> **Q:** I want to watch a single trap in a transistor's gate insulator catch and release electrons. The trap I care about is 2.3 nm deep, but my figure only has curves for 2.0 nm and 2.6 nm. Can I still work out which gate voltage to set and how long to record?

**A:** Yes, with a ruler and one square root.

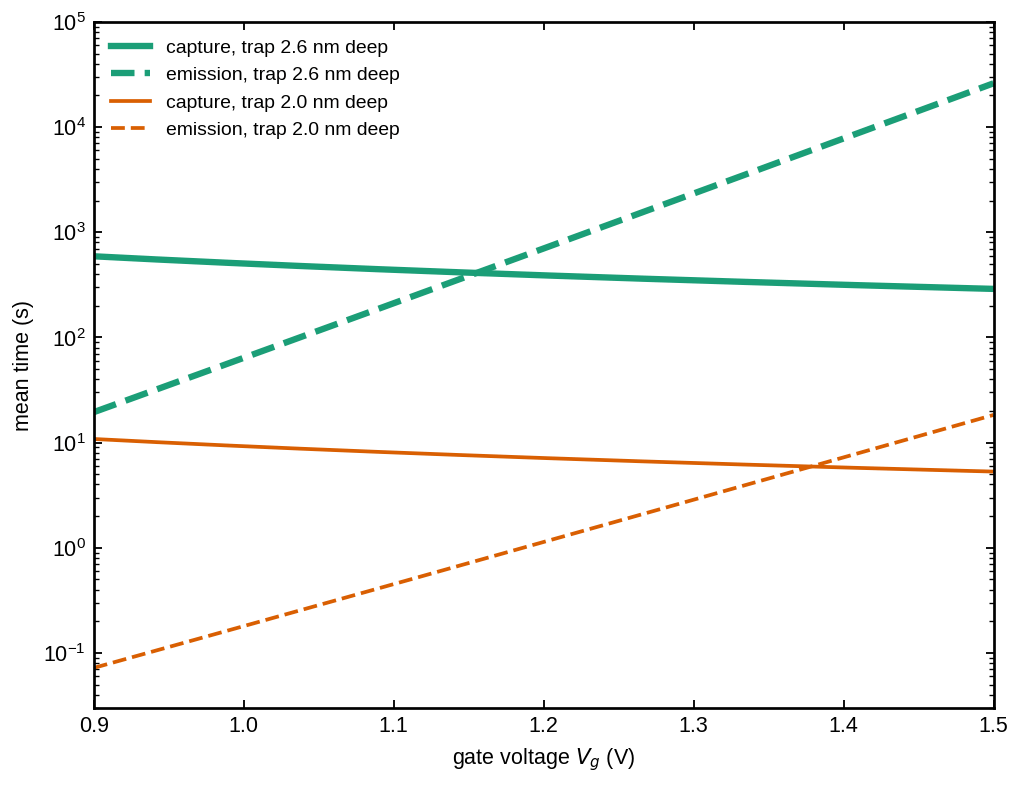

These curves are from a model of a small transistor at 250 K. A solid line gives the capture time: how long an empty trap waits, on average, before it takes an electron from the channel. A dashed line gives the emission time: how long it then keeps the electron. Where the two lines of one colour cross, the trap is full half the time. That's a good place to work, because the current then spends equal time on its two levels. So you need the crossing for a trap that isn't drawn.

**Why you can draw the missing curves**

An electron reaches the trap by tunnelling, and the chance of that falls exponentially with depth. Each extra bit of depth therefore *multiplies* the capture time by a fixed factor. On a logarithmic axis, the solid line for 2.3 nm must run exactly midway between the two solid lines you have.

The dashed lines obey the same rule. The ratio of emission to capture time is $e^{-E/kT}$, where $E$ is the trap's energy measured from the Fermi level of the channel (the level at which a state is half filled), $k$ is Boltzmann's constant and $T$ the temperature. At a given gate voltage, $E$ changes in proportion to depth, because the voltage drops evenly across the insulator. So the missing dashed line is midway between the other two as well.

**Step 1: the voltage**

You don't have to draw anything. The midway lines cross where the teal dashed line is as far *above* its solid partner as the orange dashed line is *below* its own. Measure both gaps with the ruler, straight up and down.

Try 1.2 V first. The teal gap is a factor of about 1.8, the orange one a factor of about 6. Orange wins, so your trap is still empty most of the time. Now measure at 1.3 V and you'll find the imbalance reversed. The gaps match close to 1.25 V, and that's your setting.

This is slightly nearer to the teal crossing than to the orange one. Compare the dashed lines and you'll see why: the teal one climbs more steeply. A deeper trap has more of the insulator's voltage drop between itself and the channel, so the gate moves its energy further per volt. Its gap changes faster, and the balance point shifts towards its crossing.

**Step 2: the time**

Go up the figure at 1.25 V and read the two *solid* lines. Call the readings $t_1$ and $t_2$. Midway on a logarithmic axis means

$$t=\sqrt{t_1 t_2}.$$

I get about 50 s. Since you're at the crossing, the emission time is the same, and one full cycle of catching and releasing takes about 100 s on average.

**Step 3: how long to record**

The individual waits are random, and they scatter as widely as their own mean. Averaging $N$ of them leaves a relative uncertainty of about $1/\sqrt{N}$. For 10 % you need 100 cycles:

$$100\times 100\ \text{s}=10^4\ \text{s},$$

or a little under three hours.

Now see what a poor choice of voltage would cost. At the right-hand edge, 1.5 V, the same square root gives a capture time of about 40 s but an emission time of about 700 s. A hundred cycles would take about 74,000 s, more than 20 hours, and the trap would be full for nearly all of it.

Going somewhat below 1.25 V does shorten the cycle, since the emission time drops quickly while the capture time rises only slowly. The price is that the filled spells become brief compared with the empty ones, so your recorder has to be fast enough to catch them.

**How far to trust the two answers**

The midway rule assumes that your trap differs from the drawn ones only in depth. Real traps also differ in the energy barrier they must overcome to capture an electron, and the two answers react to that very differently. Suppose your trap's barrier is 0.05 eV higher. At 250 K, $kT$ is 0.0215 eV, so the capture time grows by

$$e^{0.05/0.0215}\approx 10.$$

The emission time grows by the same factor, because their ratio depends only on $E$. Both curves move up by one decade together, and the crossing stays at the same voltage.

So if you set 1.25 V and find the two waits equal but near 500 s, keep the voltage and suspect the barrier. If the waits are clearly *unequal*, the trap's energy or its depth isn't what you assumed, and you should look for a new crossing.